# Turning the knobs of the Bethe–Heitler spectrum

A muon of total energy $E$ = 10 GeV passes a silicon nucleus, emits one photon of energy $\omega$ = 5 GeV and leaves with $E'=E-\omega$. By what factor does the emission change when the nucleus, the beam energy, the projectile or the photon energy is changed? Commit to a sign and a rough size at each stop before reading on.

## The model and its conventions

Formulas use $\hbar=c=1$, so that masses, momenta and photon frequencies are all energies. The muon mass is $m$ = 105.66 MeV. Its classical radius is $r_m=\alpha/m$, which reads $\alpha\hbar/(mc)$ in ordinary units.

The nucleus is assumed to be a fixed point charge $Ze$ without electrons around it, so there is no screening. Silicon has $Z$ = 14. The projectile is an unpolarised lepton of spin 1/2. Its interaction with the nucleus is taken in the first Born approximation, which treats $Z\alpha$ as small; here $Z\alpha$ = 0.102. Both $E$ and $E'$ are much larger than $m$. The cross-section is summed over polarisations and integrated over all directions of the photon and the outgoing lepton.

We follow the energy-weighted spectrum

$$S=\omega\,\frac{d\sigma}{d\omega},$$

which is an area. With $u=E'/E$, the result to be used is

$$S=4Z^2\alpha r_m^2\,g(u)\,\Lambda,$$

$$g(u)=u\left(\frac1u+u-\frac23\right)=1+u^2-\frac23u,\qquad \Lambda=\ln\frac{2EE'}{m\omega}-\frac12 .$$

## Where the logarithm comes from

**Stop and predict.** The fixed nucleus takes up momentum but no energy. Can the momentum transfer $q$ be zero?

It cannot. The smallest transfer occurs when all three momenta are parallel, and it equals $p-p'-\omega$. For energies far above $m$, $p\simeq E-m^2/(2E)$ and $p'\simeq E'-m^2/(2E')$. Therefore

$$q_{\min}\simeq\frac{m^2}{2}\left(\frac1{E'}-\frac1E\right)=\frac{m^2\omega}{2EE'} .$$

For our muon this is 0.558 MeV.

Now set $x=q/m$ and $\delta=q_{\min}/m$. Bethe's high-energy form of the Born spectrum, for a bare nucleus, is

$$S=4Z^2\alpha r_m^2\left[(1+u^2)(J_1+1)-\frac{2u}{3}\left(J_2+\frac56\right)\right],$$

$$J_1=\int_\delta^1\frac{(x-\delta)^2}{x^3}\,dx,$$

$$J_2=\int_\delta^1\frac{x^3-6\delta^2x\ln(x/\delta)+3\delta^2x-4\delta^3}{x^4}\,dx .$$

The added constants 1 and 5/6 account for transfers of order $m$ and above.

**Stop and predict.** At small $\delta$, which term of each integrand gives a logarithm?

It is the term $1/x$, integrated from $\delta$ to 1. The full integrals are

$$J_1=\ln\frac1\delta-\frac32+2\delta-\frac{\delta^2}{2},$$

$$J_2=\ln\frac1\delta-\frac43+3\delta^2\ln\frac1\delta+\frac{4\delta^3}{3}.$$

As $\delta\to0$, both $J_1+1$ and $J_2+5/6$ approach $\ln(1/\delta)-1/2$. This common factor can be taken outside the bracket, leaving $g(u)$. Since $1/\delta=m/q_{\min}=2EE'/(m\omega)$, the stated result follows. The logarithm thus measures the range of momentum transfer from $q_{\min}$ to $m$.

## The starting point

Here $u=1/2$, and the factors are $g$ = 0.917 and $\Lambda$ = 4.74. Together they give $S$ = 4.62 × 10⁻³³ m². Each change below starts again from this case, and $R$ denotes the new $S$ divided by the old one.

## Change 1: copper instead of silicon

The muon and photon energies stay fixed, while $Z$ goes from 14 to 29.

**Stop and predict.** Does the logarithm respond?

**Reasoning.** Neither $q_{\min}$ nor $m$ contains the nuclear charge. The emission amplitude is proportional to $Z$ in the first Born approximation, so the cross-section grows as $Z^2$. Roughly doubling the charge should give roughly four times the emission.

**Calculation.**

$$R=\left(\frac{Z_{\rm Cu}}{Z_{\rm Si}}\right)^2,$$

which is 4.29. The Born parameter $Z\alpha$ has risen to 0.212, so this ratio rests on treating that larger value as small too.

## Change 2: double the beam energy at the same photon fraction

Now $E$ becomes 20 GeV and the photon energy doubles as well, so $u$ remains 1/2.

**Stop and predict.** Does $S$ double, stay put or do something in between?

**Reasoning.** The factor $g$ depends on $u$ alone and stays put. The ratio $EE'/\omega$ doubles, so $q_{\min}$ halves. The logarithm gains $\ln2$, a modest addition to the starting $\Lambda$. Hence $S$ rises, but by far less than a factor of two.

**Calculation.**

$$R=1+\frac{\ln2}{\Lambda},$$

which is 1.15.

There is a trap in the choice of quantity. The spectrum per unit photon energy is $d\sigma/d\omega=S/\omega$, and $\omega$ has doubled. That spectrum, taken at the same photon fraction, is therefore multiplied by 0.573: it falls although $S$ rises.

## Change 3: double the beam energy at the same photon energy

Again $E$ becomes 20 GeV, but the photon stays at 5 GeV.

**Stop and predict.** Is the response stronger or weaker than in Change 2?

**Reasoning.** The muon now keeps a larger share of its energy: $u$ rises from 1/2 to 3/4. Two things help the emission.

- The factor $g$ grows, because $g(3/4)$ exceeds $g(1/2)$.
- $E$ doubles and $E'$ triples at fixed $\omega$, so $q_{\min}$ falls by a factor of six. The logarithm gains $\ln6$ instead of $\ln2$.

The response must be stronger than in Change 2.

**Calculation.**

$$R=\frac{g(3/4)}{g(1/2)}\,\frac{\Lambda+\ln6}{\Lambda}.$$

The first fraction is 1.16 and the second is 1.38, so $R$ = 1.60. Because $\omega$ is unchanged, $d\sigma/d\omega$ rises by the same factor.

## Change 4: an electron instead of the muon

The beam energy, the photon energy and the bare silicon nucleus are those of the starting point. The projectile mass drops to the electron mass $m_e$.

**Stop and predict.** The mass enters in two places. Do the two effects compete?

**Reasoning.** They act together. The factor $r_m^2$ varies as $1/m^2$, so a lighter projectile radiates more. The ratio $m/q_{\min}=2EE'/(m\omega)$ varies as $1/m$, so the logarithm grows too. The mass ratio $m/m_e$ is 207; its square sets the main scale of the change, and the logarithm multiplies it further.

**Calculation.**

$$R=\left(\frac{m}{m_e}\right)^2\left[1+\frac{\ln(m/m_e)}{\Lambda}\right],$$

where $\Lambda$ is the muon's value. The square contributes 4.28 × 10⁴ and the bracket 2.12. Their product is $R$ = 9.08 × 10⁴. Scaling by the squared mass ratio alone would miss the factor in the bracket.

## Change 5: a harder photon from the same muon

The beam is back at 10 GeV, and the photon energy rises from 5 to 9 GeV. The outgoing muon has $E'/m$ = 9.46, and the result is used with this ratio treated as large.

**Stop and predict.** Do $g$ and $\Lambda$ move in the same direction?

**Reasoning.** This time they compete. The derivative $g'(u)=2u-2/3$ vanishes at $u=1/3$, where $g$ has its minimum. Going from $u=1/2$ to $u=1/10$ crosses that minimum, and $g$ ends slightly above its starting value. Meanwhile $E'$ falls by a factor of five and $\omega$ grows by 9/5. Thus $q_{\min}$ rises by a factor of nine, and the logarithm loses $\ln9$. This loss takes away a large part of $\Lambda$, so $S$ should fall.

**Calculation.**

$$R=\frac{g(1/10)}{g(1/2)}\,\frac{\Lambda-\ln9}{\Lambda}.$$

The two fractions are 1.03 and 0.537, giving $R$ = 0.552. The spectrum $d\sigma/d\omega$ carries another factor 5/9 and is multiplied by 0.307.

$S$ falls steadily as the photon energy rises, and the curve for the 20 GeV beam lies above the one for 10 GeV throughout. Both curves show the stated result for a muon on bare silicon, with the beam energy held fixed along each. At the vertical line, $\omega$ = 5 GeV, the step from the lower curve to the upper one is Change 3; following the lower curve from there to its right-hand end is Change 5.

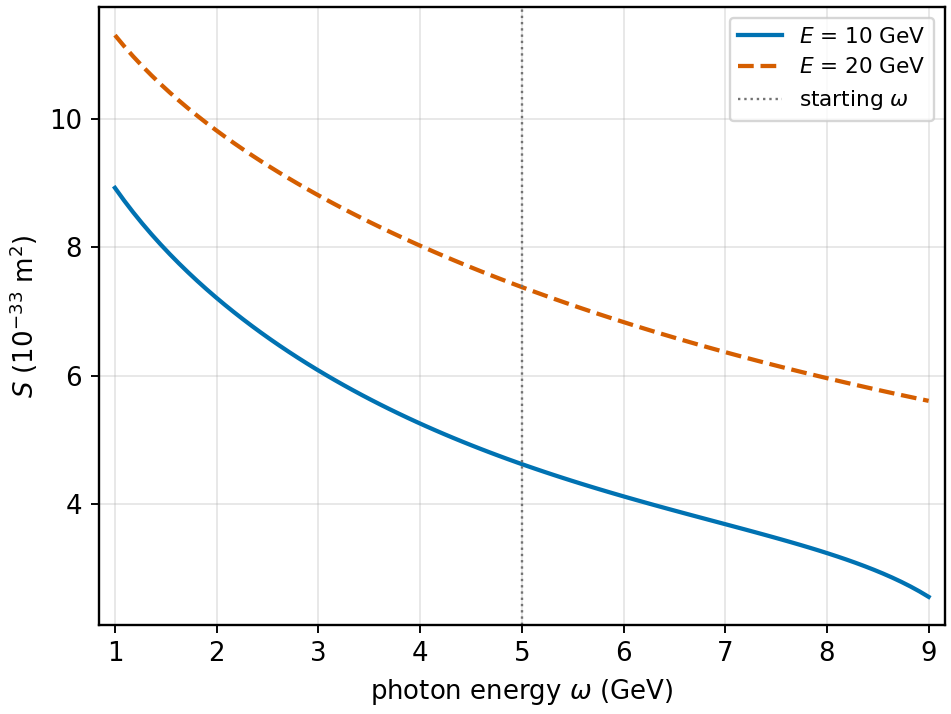

## The predictions side by side

| Change from the starting point | Effect on $g$ | Effect on $\Lambda$ | $R$ |
|---|---|---|---|
| silicon to copper | none | none | 4.29 |
| double $E$, same $\omega/E$ | none | $+\ln2$ | 1.15 |
| double $E$, same $\omega$ | rises | $+\ln6$ | 1.60 |
| muon to electron | none | $+\ln(m/m_e)$ | 9.08 × 10⁴ |
| harder photon, same $E$ | rises slightly | $-\ln9$ | 0.552 |

The first and fourth rows also contain the change of the prefactor $Z^2r_m^2$.

## One last prediction

**Stop and predict.** Keep the muon, the silicon nucleus and the photon fraction $\omega/E=1/2$. By what factor $f$ must the beam energy grow to double $S$?

**Reasoning.** Change 2 showed that one doubling of the energy adds $\ln2$ to $\Lambda$. Doubling $S$ requires an addition equal to $\Lambda$ itself, so several doublings are needed.

**Calculation.** The condition $\Lambda+\ln f=2\Lambda$ gives

$$f=e^{\Lambda}=e^{-1/2}\,\frac{2EE'}{m\omega},$$

evaluated at the starting point. The factor is 115, corresponding to a beam energy of 1150 GeV in this model. The number of energy doublings is $\Lambda/\ln2$, or 6.84.